# Appendix A. Virial and dissipation theorems of amplitude-modulation force microscopy

**Conventions.** The tip is a point mass $m$ on a spring of constant $k$, with resonance $\omega_0=\sqrt{k/m}$ and quality factor $Q$. Its deflection $z$ is counted from the rest position without tip–sample force and is positive away from the sample. The tip–sample distance is $d=z_c+z$, and the tip–sample force $F_{ts}$ is positive when repulsive. A force $F_0\cos\omega t$ drives the tip at $\omega=\omega_0$:

$$m\ddot z+\frac{m\omega_0}{Q}\dot z+kz=F_0\cos\omega_0t+F_{ts}.\tag{A1}$$

The steady motion is taken as one harmonic,

$$z=A\cos(\omega_0t-\phi),\qquad 0<\phi<180^\circ,$$

so that $\phi$ is the lag of the deflection behind the driving force. Static deflection and higher harmonics are left out. Equation (A1) is then imposed through its averages against $z$ and $\dot z$. Angle brackets denote the average over one period $T=2\pi/\omega_0$.

## Problem 1. The free oscillation

Express $F_0$ by the free amplitude $A_0$, and find the free phase.

**Solution.** Set $F_{ts}=0$. Since $m\omega_0^2=k$, inertia and spring force cancel in (A1), and there remains

$$-\frac{kA_0}{Q}\sin(\omega_0t-\phi)=F_0\cos\omega_0t .$$

With $\phi=90^\circ$ one has $\sin(\omega_0t-90^\circ)=-\cos\omega_0t$, hence

$$F_0=\frac{kA_0}{Q}.$$

The free tip lags by $90^\circ$. Phases below and above this value will turn out to distinguish two signs of the interaction.

## Problem 2. The virial theorem

Find $\langle F_{ts}z\rangle$ from the measured $A$ and $\phi$.

**Solution.** Multiply (A1) by $z$ and average. The terms on the left are

$$m\langle z\ddot z\rangle=-\tfrac12kA^2,\qquad \langle z\dot z\rangle=0,\qquad k\langle z^2\rangle=\tfrac12kA^2,$$

and their sum vanishes. The drive contributes

$$F_0A\,\langle\cos\omega_0t\,\cos(\omega_0t-\phi)\rangle=\tfrac12F_0A\cos\phi .$$

The right side must therefore vanish too, and with $F_0=kA_0/Q$

$$W\equiv\langle F_{ts}z\rangle=-\frac{kAA_0}{2Q}\cos\phi .\tag{A2}$$

The sign of $W$ follows from the slope of a force law $F_{ts}(d)$. Write $\theta=\omega_0t-\phi$ and pair each $\theta$ with $\theta+\pi$:

$$W=\frac A2\big\langle\,[F_{ts}(z_c+A\cos\theta)-F_{ts}(z_c-A\cos\theta)]\cos\theta\,\big\rangle .$$

An attraction that weakens with distance is an increasing function of $d$, which gives $W>0$ and $\phi>90^\circ$. A repulsion that weakens with distance is a decreasing function, which gives $W<0$ and $\phi<90^\circ$.

## Problem 3. The dissipation theorem

Find the energy $E$ that the tip loses to the sample in one cycle.

**Solution.** The loss is $E=-\int_0^TF_{ts}\dot z\,dt$. Multiply (A1) by $\dot z$ and integrate over a period. The inertial and elastic terms are derivatives of periodic functions and drop out. The damping term gives

$$\frac{m\omega_0}{Q}\int_0^T\dot z^2dt=\frac{m\omega_0}{Q}\,\pi\omega_0A^2=\frac{\pi kA^2}{Q},$$

and the drive supplies

$$F_0\int_0^T\cos\omega_0t\;\dot z\,dt=\pi F_0A\sin\phi=\frac{\pi kAA_0}{Q}\sin\phi .$$

What is supplied and not lost in the cantilever's own damping goes to the sample:

$$E=\frac{\pi kA}{Q}\,(A_0\sin\phi-A).\tag{A3}$$

The two theorems use the two quadratures of the motion: $\cos\phi$ carries the virial, $\sin\phi$ the loss.

## Problem 4. A check on a linear sample

Let $F_{ts}=-\kappa z-\gamma\dot z$ with $\kappa,\gamma>0$. Solve (A1) directly and compare with (A2) and (A3).

**Solution.** Here the single harmonic solves (A1) without any averaging. At $\omega_0$ the equation reduces to

$$\kappa z+\Big(\frac{k}{Q\omega_0}+\gamma\Big)\dot z=F_0\cos\omega_0t .$$

Comparing the coefficients of $\cos\theta$ and $\sin\theta$ gives

$$F_0\cos\phi=\kappa A,\qquad F_0\sin\phi=\Big(\frac kQ+\gamma\omega_0\Big)A .$$

Insert these into the theorems:

$$W=-\tfrac12AF_0\cos\phi=-\tfrac12\kappa A^2,$$

$$E=\pi AF_0\sin\phi-\frac{\pi kA^2}{Q}=\pi\gamma\omega_0A^2 .$$

The force itself gives the same values, since $\langle(-\kappa z-\gamma\dot z)z\rangle=-\tfrac12\kappa A^2$ and $\gamma\int_0^T\dot z^2dt=\pi\gamma\omega_0A^2$. The spring constant $\kappa$ enters the virial and $\gamma$ the loss.

## Problem 5. Conservative forces and the two phases

Let $F_{ts}$ depend on $d$ alone. Which phases belong to a given amplitude $A<A_0$, and which amplitudes belong to a given $z_c$?

**Solution.** The tip returns to its starting point after each cycle, so the work $\oint F_{ts}\,dz$ vanishes and $E=0$. Equation (A3) becomes

$$\sin\phi=\frac A{A_0},\tag{A4}$$

with the two roots

$$\phi_r=\arcsin\frac A{A_0}<90^\circ,\qquad \phi_a=180^\circ-\phi_r>90^\circ .$$

By (A2) the first has $W<0$ and is called repulsive; the second has $W>0$ and is called attractive. The virials at the two roots are equal in size and opposite in sign.

For a given force law, $W$ is a single-valued function of $z_c$ and $A$. The two roots at one amplitude therefore belong to different values of $z_c$. To find the states at one $z_c$, define the length

$$w(A)=\frac{2Q\,W(z_c,A)}{kA}.$$

Then (A2) reads $A_0\cos\phi=-w$, and together with (A4)

$$S(A)\equiv A^2+w(A)^2=A_0^2 .\tag{A5}$$

If (A5) has roots with both signs of $w$ at the same $z_c$, an attractive and a repulsive state coexist there, with different amplitudes. Bistability requires in addition that both be stable.

## Problem 6. Stability of the branches

For conservative forces, let $A$ and $\phi$ vary slowly on the scale of one period. Which roots of (A5) are stable at fixed $z_c$?

**Solution.** Keep $z=A\cos\theta$ and require $\dot z=-A\omega_0\sin\theta$, which imposes $\dot A\cos\theta+A\dot\phi\sin\theta=0$. With

$$G=F_0\cos\omega_0t+F_{ts}-\frac{m\omega_0}{Q}\dot z ,$$

equation (A1) becomes $-m\omega_0\dot A\sin\theta+m\omega_0A\dot\phi\cos\theta=G$. Solving the two conditions gives

$$m\omega_0\dot A=-G\sin\theta,\qquad m\omega_0A\dot\phi=G\cos\theta .$$

Now average over a period, with $\omega_0t=\theta+\phi$. A conservative force is even in $\theta$, so $\langle F_{ts}\sin\theta\rangle=0$, while $\langle F_{ts}\cos\theta\rangle=W/A$. In the scaled time $\tau=\omega_0t/2Q$,

$$\frac{dA}{d\tau}=A_0\sin\phi-A,\qquad \frac{d\phi}{d\tau}=\frac{A_0\cos\phi+w(A)}{A}.\tag{A6}$$

The stationary points reproduce (A4) and (A2). Linearising (A6) there, with $A_0\cos\phi=-w$ and $A_0\sin\phi=A$, gives the matrix

$$J=\begin{pmatrix}-1&-w\\ w'/A&-1\end{pmatrix},\qquad \operatorname{tr}J=-2,\qquad \det J=1+\frac{ww'}{A}=\frac{1}{2A}\frac{dS}{dA}.$$

With a negative trace, both eigenvalues have negative real parts when $\det J>0$. A state is thus stable where $S(A)$ crosses $A_0^2$ upwards and unstable where it crosses downwards.

## Problem 7. A bistable model

Take the conservative model force

$$F_{ts}=-\frac{C}{d^2}\Big(1-\frac{d_0}{d}\Big),\qquad d>0,$$

attractive beyond $d_0$ and repulsive inside it. Assumed parameters are $C=$ 2 × 10⁻²⁸ N m², $d_0=$ 0.3 nm, and a cantilever with $k=$ 2 N/m, $Q=$ 200 and $A_0=$ 10 nm. Find the stationary states at $z_c=$ 9 nm.

**Solution.** For $z_c>A$ put $D=z_c^2-A^2$ and start from

$$\Big\langle\frac1{z_c+A\cos\theta}\Big\rangle=D^{-1/2}.$$

Differentiation with respect to $A$, and with respect to $z_c$ and then $A$, gives

$$\Big\langle\frac{\cos\theta}{d^2}\Big\rangle=-\frac{A}{D^{3/2}},\qquad \Big\langle\frac{\cos\theta}{d^3}\Big\rangle=-\frac{3z_cA}{2D^{5/2}} .$$

The virial and the length $w$ follow:

$$W=\frac{CA^2}{D^{3/2}}\Big(1-\frac{3d_0z_c}{2D}\Big),\qquad w=\frac{2QC}{k}\,\frac{A}{D^{3/2}}\Big(1-\frac{3d_0z_c}{2D}\Big).$$

Solving (A5) numerically yields these states, with $\phi=\arccos(-w/A_0)$:

| State | $A$ (nm) | $w$ (nm) | $\phi$ (degrees) | $\det J$ |
|---|---|---|---|---|
| attractive, stable | 8.33 | 5.53 | 124 | 6.52 |
| attractive, unstable | 8.73 | 4.87 | 119 | −43.6 |
| repulsive, stable | 8.79 | −4.76 | 61.6 | 160 |

Two stable states of opposite virial coexist at the same $z_c$, so the model is bistable. Both satisfy $\sin\phi=A/A_0$, each with its own amplitude. In the repulsive state the closest approach is $z_c-A=$ 0.208 nm, which is less than $d_0$: the tip enters the repulsive part of the force.

The solution of (A5) for the stationary states is shown as the crossings of $S(A)$ with the horizontal line $A_0^2$, at fixed $z_c=$ 9 nm and $A_0=$ 10 nm, with $C=$ 2 × 10⁻²⁸ N m², $d_0=$ 0.3 nm, $k=$ 2 N/m and $Q=$ 200. With increasing $A$, the curve crosses the line upwards at the stable attractive state, downwards at the unstable one, and upwards again at the stable repulsive state.

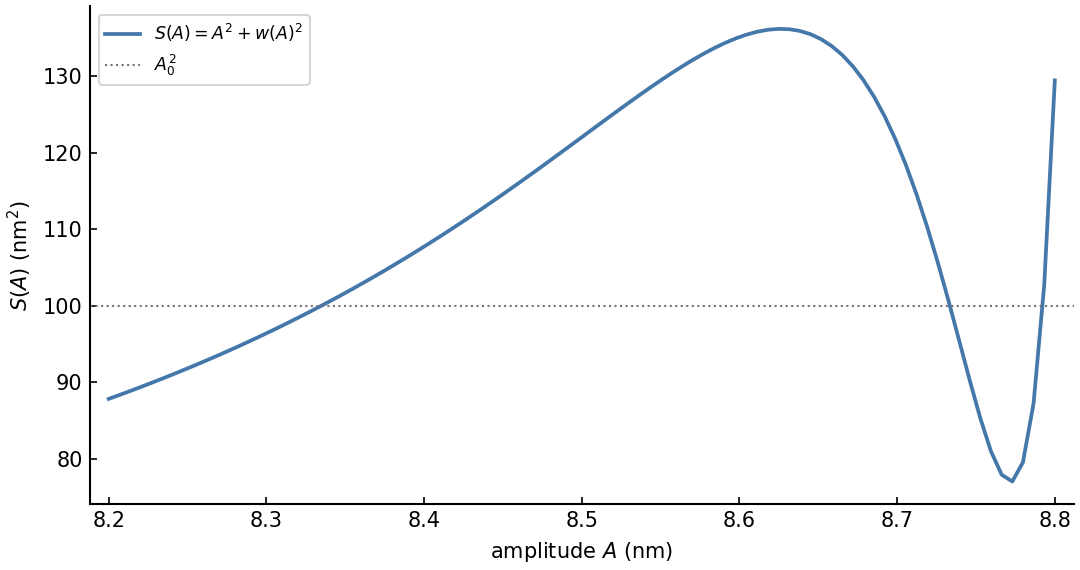

## Problem 8. What phase contrast measures at constant amplitude

A polymer film on a silicon wafer contains polystyrene (PS) and polybutadiene (PB) domains. Feedback on $z_c$ holds $A$ at one setpoint on both. Relate the phase contrast to the energy losses.

**Solution.** Solve (A3) for the phase:

$$\sin\phi=\frac A{A_0}+\frac{QE}{\pi kAA_0}.\tag{A7}$$

The first term is common to both domains, so

$$\sin\phi_{PB}-\sin\phi_{PS}=\frac{Q}{\pi kAA_0}\,(E_{PB}-E_{PS}).\tag{A8}$$

At fixed $A$ a conservative difference between the domains, such as a difference in elastic stiffness, does not enter $\sin\phi$ unless it also changes $E$. If both domains are imaged on the same branch and $E$ is equal, the phases are equal.

For a sample that takes up energy, $E\ge0$ and (A7) confines the phase to $\phi_r\le\phi\le\phi_a$. The largest loss compatible with the setpoint occurs at $\phi=90^\circ$:

$$E_{max}=\frac{\pi kA(A_0-A)}{Q}.$$

Differentiating (A7) at fixed $A$ gives

$$\frac{d\phi}{dE}=\frac{Q}{\pi kAA_0\cos\phi}.$$

On the repulsive branch a larger loss raises the lag towards $90^\circ$. On the attractive branch it lowers the lag towards $90^\circ$, so the contrast is reversed.

## Problem 9. Reading a phase image of the PS/PB film

The cantilever of Problem 7 scans the film at a setpoint $A=$ 8 nm. Made-up readings are $\phi_{PS}=$ 56° and $\phi_{PB}=$ 68°. Find the loss and the virial on each domain. Then decide what the contrast would mean if the PS domains were imaged on the other branch.

**Solution.** The conservative limits from (A4) are $\phi_r=$ 53.1° and $\phi_a=$ 127°. Both readings lie between them and below $90^\circ$, so both domains are imaged on the repulsive branch with $E>0$. The drive supplies $\pi kAA_0\sin\phi/Q$ per cycle, of which the sample takes the share $1-A/(A_0\sin\phi)$. Equations (A2) and (A3) give:

| Domain | $\phi$ (degrees) | $E$ (eV per cycle) | $W$ (eV) | Share of supplied energy (%) |
|---|---|---|---|---|
| PS | 56 | 0.456 | −1.40 | 3.50 |
| PB | 68 | 2.00 | −0.935 | 13.7 |

The bound at this setpoint is $E_{max}=$ 3.14 eV per cycle. For these readings the contrast $\phi_{PB}-\phi_{PS}=$ 12.0° corresponds to an extra loss of 1.54 eV per cycle on PB. The numbers belong to the assumed cantilever and the made-up readings and do not characterise the two polymers.

Suppose now that the PS domains are imaged on the attractive branch with the same loss. Since (A3) contains $\sin\phi$, their phase becomes $180^\circ-\phi_{PS}=$ 124°, and by (A2) their virial changes sign. The contrast $\phi_{PB}-\phi_{PS}$ becomes −56.0°. Its sign has reversed and its size has grown, although neither loss has changed.

Even two domains without any loss would then differ in phase by

$$\phi_a-\phi_r=180^\circ-2\arcsin\frac A{A_0},$$

which is 73.7° at this setpoint. A phase image is therefore read in two steps. The sign of $\cos\phi$ identifies the branch on each domain through the virial (A2); the value of $\sin\phi$ then gives the loss through (A3). Within one branch, phase contrast at constant amplitude is contrast in dissipated energy. Across branches, it also contains the change of sign of the virial.